Bethe-Goldstone healing and the wound parameter

Premises. N fermions of mass m fill a volume Ω at zero temperature, half in each spin state. The density is n = N/Ω = k_F³/(3π²), and E_F = (1/2)ħ²k_F²/m. The gas is taken to be unpaired, with the filled Fermi sea Φ as reference state. A real, bounded potential v(r) of finite range acts between unlike spins and flips no spin; like spins do not interact. Labels i and j denote occupied states with kinetic energies T_i and T_j. An independent hole line is one freely summed occupied label. The subscript "av" denotes an average over occupied pairs of unlike spin.

Problem 1. Scattering inside the sea

Two particles start in the state φ = |ij⟩ below the Fermi surface, while the others do nothing but block states. Find the correlated pair state ψ and its phase shifts.

Solution. Let Q project on states with both momenta above k_F. Call ω = T_i + T_j the starting energy and put e = ω − T, where T is the pair's kinetic energy operator. The independent-pair approximation sets ψ = φ + Qψ and imposes the Schrödinger equation in the unblocked space, Q(T + v − ω)ψ = 0. Hence ψ = φ + (Q/e)vψ. Defining G by Gφ = vψ gives the Bethe-Goldstone equation and the pair defect ζ:

G = v + v(Q/e)G,   ζ = φ − ψ = −(Q/e)Gφ.   (1)

We assume that (1) has a unique solution.

Pause and predict: can the denominator e vanish?

It cannot. Every state admitted by Q has an energy of at least 2E_F, so |e| ≥ 2E_F − ω > 0. Remove the centre-of-mass motion and write φ = exp(ik·r), with k half the difference of the two wave vectors. Since vψ has a finite norm and Q/e is bounded, the wound integral

I = ∫|ζ|² d³r

is finite. A phase shift would leave in ζ a scattered wave proportional to exp(ikr)/r, whose norm diverges. The phase shifts therefore vanish, and ψ heals to φ at large distance.

Problem 2. The shape of the healing

Find ζ(r) for a pair with zero total momentum, in the limit of zero range at fixed scattering length a.

Solution. Write ⟨ij|G|ij⟩ = g/Ω for states normalised in Ω. Give v a constant Fourier transform v₀ up to a momentum cutoff. Then (1) becomes

1/g = 1/v₀ − ∫(Q/e) d³q/(2π)³,   e = ħ²(k² − q²)/m.

In vacuum at zero energy, Q = 1, k = 0 and g equals g₀ = 4πħ²a/m, which defines a. Subtract the vacuum equation, send the cutoff to infinity and write g = 4πħ²A/m. For the pair at rest Q requires q > k_F, so

1/A = 1/a − (2/π){k_F − (k/2) ln[(k_F + k)/(k_F − k)]}.   (2)

The logarithm is non-negative, so A is positive and finite for 0 < k_F a < π/2. The angular integration in the Fourier transform of ζ gives

ζ(r) = (2/π)(A/r) ∫ q sin(qr) dq/(q² − k²),   q from k_F to ∞.

Pause and predict: with no pole in the integrand, what controls large r?

The lower limit does. Integration by parts gives the leading term

ζ(r) ≈ (2/π)(A/r²) k_F cos(k_F r)/(k_F² − k²).   (3)

The defect falls as 1/r² and oscillates with the wave number k_F of the blocking edge.

Problem 3. The energy with two hole lines

Express the energy of the gas through G.

Solution. Normalise the full state Ψ by ⟨Φ|Ψ⟩ = 1. Projecting its Schrödinger equation on Φ gives E = ΣT_i + ⟨Φ|V|Ψ⟩, where V is the sum of the pair potentials. V conserves momentum and moves two particles at a time. It thus connects Φ with itself and with states that have two holes in the sea and two particles above it.

Give these states the independent-pair amplitudes. Each pair then contributes ⟨ij|v|ψ_ij − ψ_ji⟩, the second term being exchange. With vψ = Gφ,

E = ΣT_i + (1/2) Σ_ij ⟨ij|G|ij − ji⟩.   (4)

The factor 1/2 counts each pair once. The interaction term E_int has two hole lines and contains their repeated scattering to all orders in v.

There are (N/2)² unlike pairs, and their exchange elements vanish because no spin flips. Hence E_int/N = n g_av/4. At zero range and to first order in k_F a, g = g₀ and

E_int/N = n g₀/4 = [2/(3π)] k_F a E_F.   (5)

Problem 4. Three meanings of one number

Relate I to the ω dependence of G and to the fraction of particles outside the sea.

Solution. Treat ω as a free variable at fixed φ. Differentiating (1) gives

[1 − v(Q/e)] dG/dω = −v(Q/e²)G.

Since [1 − v(Q/e)]⁻¹v = G, it follows that dG/dω = −G(Q/e²)G. G is Hermitian because v and Q/e are. The diagonal element on the right is therefore minus the squared norm of ζ:

I = −dg/dω.

As a check, take the pair at rest with k → 0. Parseval's theorem gives I = 8A²∫q² dq/(q² − k²)² → 8A²/k_F. Equation (2) gives 1/A ≈ 1/a − 2k_F/π + 2k²/(πk_F), and with ω = ħ²k²/m this yields −dg/dω = 8A²/k_F too.

Pause and predict: which density turns the volume I into a probability?

It is the density of partners, here n/2. The defect lies wholly above the Fermi surface, so to second order in ζ a given pair is excited with probability I/Ω. A particle can leave the sea with any of N/2 partners. The mean depletion of the sea is thus

κ = (n/2) I_av = −(n/2)(dg/dω)_av.   (6)

Problem 5. The cost of another hole line

Let each member of a pair also interact with a third particle of the sea. Find the relative change of E_int, replacing the resulting hole potential by its mean and keeping kinetic energies above k_F.

Solution. Summing G over the partners of one particle gives the mean potential U = (n/2)g_av, so that E_int/N = U/2. Inserting U on both holes shifts ω by 2U and introduces a third summed occupied label. The term linear in this shift is

δU = (n/2)(dg/dω)_av × 2U = −2κU.

Thus δE_int/E_int = −2κ, or −κ for each of the two holes that can carry the insertion.

Pause and predict: what happens if δU is inserted in its turn?

It adds a fourth hole line, and the term linear in δU changes U by −2κδU = 4κ²U. The chain of such linear insertions gives

E_int (1 − 2κ + 4κ² − …),   (7)

which converges for 2κ < 1. Each further hole line in this chain brings a density n/2 and a wound volume I, and so costs a factor of order κ. The expansion parameter of this chain is 2κ.

Problem 6. The depletion of the dilute gas

Evaluate κ to order a² for the zero-range interaction.

Solution. To this order A = a. Measure wave numbers in units of k_F, and let s be half the pair's total momentum. The fraction of directions of q for which both final momenta lie outside the sea is

Q_s = (s² + q² − 1)/(2sq).

The fraction of directions of k for which both initial momenta lie inside is

w = (1 − s² − k²)/(2sk).

Each is replaced by 0 where negative and by 1 where above 1. Parseval's theorem gives I = (8a²/k_F)J, with J = ∫Q_s q² dq/(q² − k²)². Splitting this integral at q = 1 + s, the rational terms cancel and leave

J = ln{[(1 + s)² − k²]/(1 − s² − k²)}/(4s) + ln[(1 + s + k)/(1 + s − k)]/(4k).

The pair measure is 8 d³s d³k, divided by (4π/3)² for the average. Integration over s, k > 0 with s² + k² < 1 gives

J_av = 72 ∫∫ s²k² w J ds dk = 6/5.

With n/2 = k_F³/(6π²), equation (6) becomes

κ = 8(k_F a)²/(5π²) = 0.162 (k_F a)².   (8)

Problem 7. Healing as a constraint

The lowest-order constrained-variational (LOCV) model multiplies Φ by a real factor f(r) for each unlike pair and keeps the two-body term of the energy. It imposes healing at a distance d by f = 1 for r ≥ d and f′(d) = 0. It fixes d by placing one partner inside that distance:

(n/2) ∫ f² d³r = 1,   r < d.

Find the energy and the wound for zero range and a > 0, on the repulsive branch, where no pair occupies the bound state.

Solution. Unlike spins are uncorrelated in Φ, so

E_int/N = (n/4) ∫ f[−(ħ²/m)∇² + v]f d³r.

Variation with a multiplier λ for the constraint gives [−(ħ²/m)∇² + v]f = λf inside d. Hence E_int/N = λ/2.

At zero range, v is replaced by the condition that rf be proportional to r − a as r → 0. The repulsive branch has λ = ħ²x²/(md²) > 0, with x tending to zero with a. Put t = r/d and u = tf. Then u″ = −x²u with u(1) = u′(1) = 1, so

u = cos[x(1 − t)] − sin[x(1 − t)]/x.

The condition at the origin, u(0)/u′(0) = −a/d, and the constraint give

a/d = (sin x − x cos x)/[x(cos x + x sin x)],   (k_F d)³ = (3π/2)/M,   (9)

M = ∫₀¹u² dt = (1 + 1/x²)/2 + (1 − 1/x²) sin(2x)/(4x) − (sin x)²/x².

The model's defect is 1 − f. Its energy and its wound parameter κ_V = (n/2)∫(1 − f)² d³r are

E_int/(N E_F) = x²/(k_F d)²,   κ_V = (1/M) ∫₀¹(t − u)² dt.   (10)

Pause and predict: does the dilute limit reproduce (5), (8), or both?

For small x, a/d → x²/3, M → 1/3 and (k_F d)³ → 9π/2, so (10) reproduces (5). The defect is 1 − f = (t − u)/t, and in this limit t − u = (a/d)(1 − 3t/2 + t³/2), which gives

κ_V = 3(a/d)² ∫₀¹(1 − 3t/2 + t³/2)² dt = 0.121 (k_F a)².

This has the same power as (8) but is 0.746 times as large. Healing at a finite distance and healing by Pauli blocking share the first-order energy while leaving different wounds.

Problem 8. Repulsive ⁶Li

Apply the model to two equally populated spin states of ⁶Li, with m = 6.015 amu and total density 5 × 10¹² cm⁻³. Take the assumed scattering lengths 25 nm, 50 nm and 100 nm. Find the model's healing distance, energy and cost of a further hole line in the chain (7).

Solution. The density gives 1/k_F = 189 nm and E_F/k_B = 1.13 × 10⁻⁶ K. Equations (9) express k_F a = (a/d)(k_F d) as a function of x. Solve for x and insert it in (10).

Pause and predict: when a is quadrupled, does d or κ_V respond more strongly?

a (nm) | k_F a | x | d (nm) | E_int/(N E_F) | κ_V | κ from (8)
25 | 0.132 | 0.423 | 462 | 0.0300 | 0.00255 | 0.00284
50 | 0.265 | 0.627 | 468 | 0.0642 | 0.0123 | 0.0113
100 | 0.529 | 0.973 | 477 | 0.148 | 0.0705 | 0.0454

Across the table d grows by 3.2 percent, while κ_V grows by a factor of 27.6, faster than a². The density sets the distance over which a pair heals, and the scattering length sets the depth of the wound.

The model's wound crosses the second-order result (8) between $a$ = 25 and 50 nm. The figure shows both divided by $(k_F a)^2$, against $a$ at the fixed density 5 × 10¹² cm⁻³, so that a pure $a^2$ law is a horizontal line. While (8) stays at 0.162, the model's curve rises from its dilute limit 0.121 to 0.252 at $a$ = 100 nm.

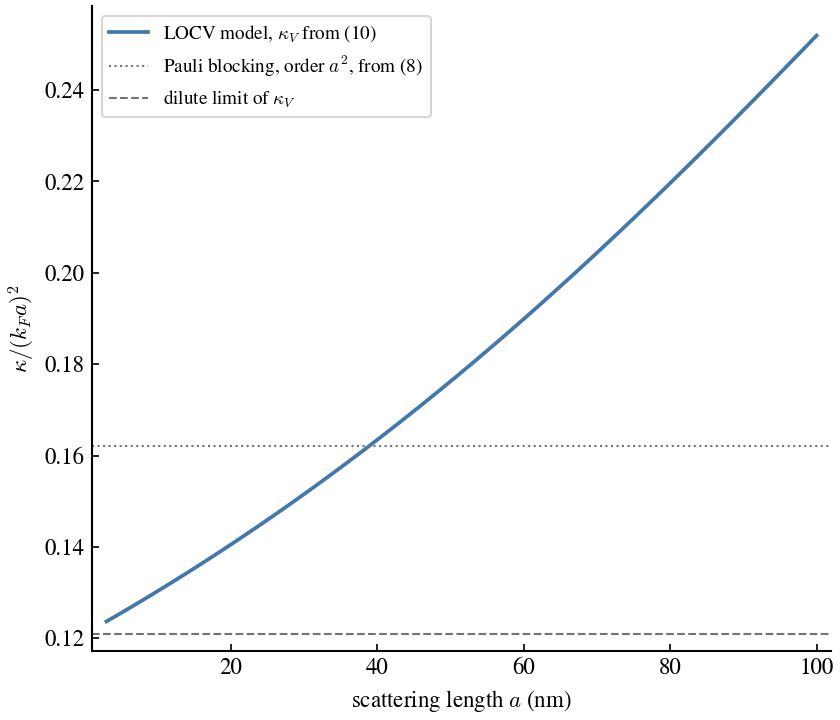

At the largest scattering length, the interaction energy is 1.32 times the first-order value (5). Taking κ_V as the model's estimate of κ, a mean fraction of 7.0 percent of the atoms lies outside the Fermi sea. Each further hole line in the chain (7) then multiplies the preceding term by a factor of magnitude 2κ_V = 0.14, against 0.0051 at the smallest scattering length. The condition 2κ < 1 holds in all three cases.